# How much ripple does an evenly spaced nitrogen box implant have?

**Question.** I'm planning a nitrogen box profile in 6H-SiC from several implants with their peaks equally spaced in depth. Treat each one as a Gaussian of the same width and dose. Which dose gives a plateau $N_0$, how large is the ripple, and is there a minimal model that shows why?

## Answer

Two basis functions suffice to get the plateau and the first ripple harmonic exactly.

**Premises.** Each implant has areal dose $Q$ and standard deviation $s$. The peaks lie at $x=jp$ for all integers $j$, so this describes the interior of the box. The model uses a pitch of 100 nm, a target plateau of 10¹⁹ cm⁻³ and an assumed width $s$ of 50 nm.

### The two-mode model

Let the variance $u$ of every Gaussian grow from 0 to $s^2$. Each Gaussian, and hence their sum $N$, obeys

$$\frac{\partial N}{\partial u}=\frac12\frac{\partial^2 N}{\partial x^2}.$$

Here $u$ is a mathematical smoothing variable, not an annealing time. With $K=2\pi/p$, project $N$ onto $1$ and $\cos Kx$ over one pitch:

$$a=\frac1p\int_0^p N\,dx,\qquad b=\frac2p\int_0^p N\cos Kx\,dx.$$

Integrating by parts twice, with boundary terms that cancel by periodicity, gives

$$\frac{d}{du}\begin{pmatrix}a\\b\end{pmatrix}=\begin{pmatrix}0&0\\0&-K^2/2\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}.$$

As $u\to0$, the dose in each pitch collapses onto a point where $\cos Kx=1$, so $a\to Q/p$ and $b\to2Q/p$. At $u=s^2$ the projection is therefore

$$N_{\text{two}}(x)=\frac Qp\left[1+2e^{-2\pi^2s^2/p^2}\cos\frac{2\pi x}{p}\right].$$

The mean equals $N_0$ when $Q=N_0p$, here 1.00 × 10¹⁴ cm⁻² per implant. The relative ripple amplitude, measured from mean to crest, is

$$A=2e^{-2\pi^2s^2/p^2}.$$

For $p=2s$ this is 1.44 %, or 1.44 × 10¹⁷ cm⁻³.

### Comparison with the full sum

The same projection onto $\cos mKx$ replaces $K$ by $mK$. The resulting coefficients are summable and $N$ is continuous, so its Fourier series gives the Poisson-summation result:

$$N(x)=\frac Qp\left[1+2\sum_{m=1}^{\infty}e^{-2\pi^2m^2s^2/p^2}\cos\frac{2\pi mx}{p}\right].$$

The two-mode model omits $m\ge2$. Those terms all add at a crest, which is where the omission is largest:

| $p/s$ | Two-mode crest, $N/N_0$ | Sum of Gaussians, $N/N_0$ | Omitted modes |
|---:|---:|---:|---:|
| 2 | 1.0144 | 1.0144 | 5.35 × 10⁻⁹ |
| 3 | 1.2231 | 1.2234 | 3.10 × 10⁻⁴ |
| 4 | 1.5824 | 1.5968 | 0.0144 |

### Choosing the pitch

Solving for the pitch gives, for $0<A<2$,

$$p=\pi s\sqrt{\frac{2}{\ln(2/A)}}.$$

An amplitude of 1 % needs a pitch of 96.5 nm in this model.

Pitch $p$ is varied in the plot at a fixed width $s$ of 50 nm, with the crest height above the mean given as a percentage of the mean. The ripple climbs steeply as the peaks move apart, and the two-mode model follows the sum of Gaussians closely where it crosses the 1 % target. Only at wide pitches does it fall visibly below the full sum.

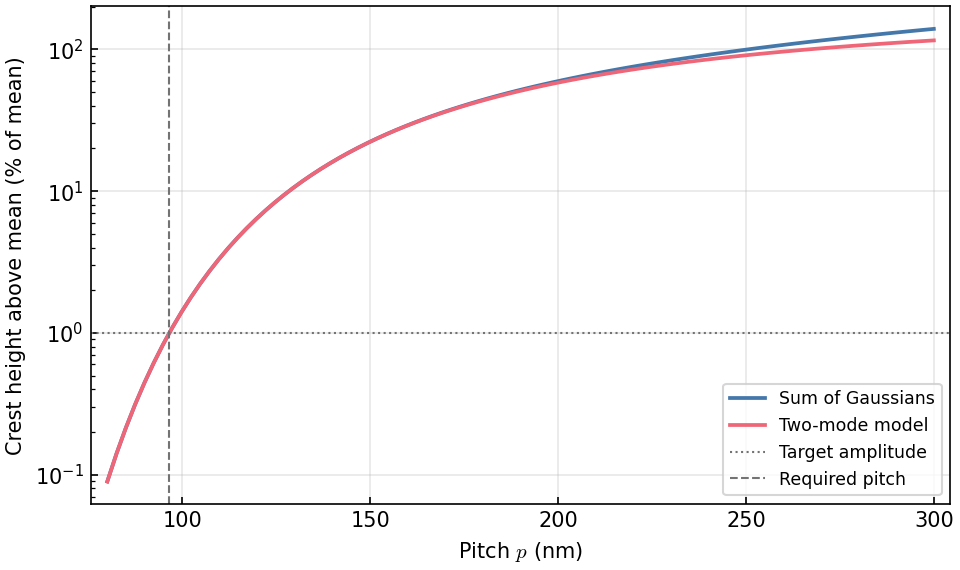

### Why the dose rule is local

Take five equal implants with $p=2s$ and $Q=N_0p$. The middle peak reaches 1.01 $N_0$, but each outer peak reaches 0.906 $N_0$, because its neighbours on one side are missing. Thus $Q=N_0p$ sets the interior plateau, while the end doses need a separate adjustment.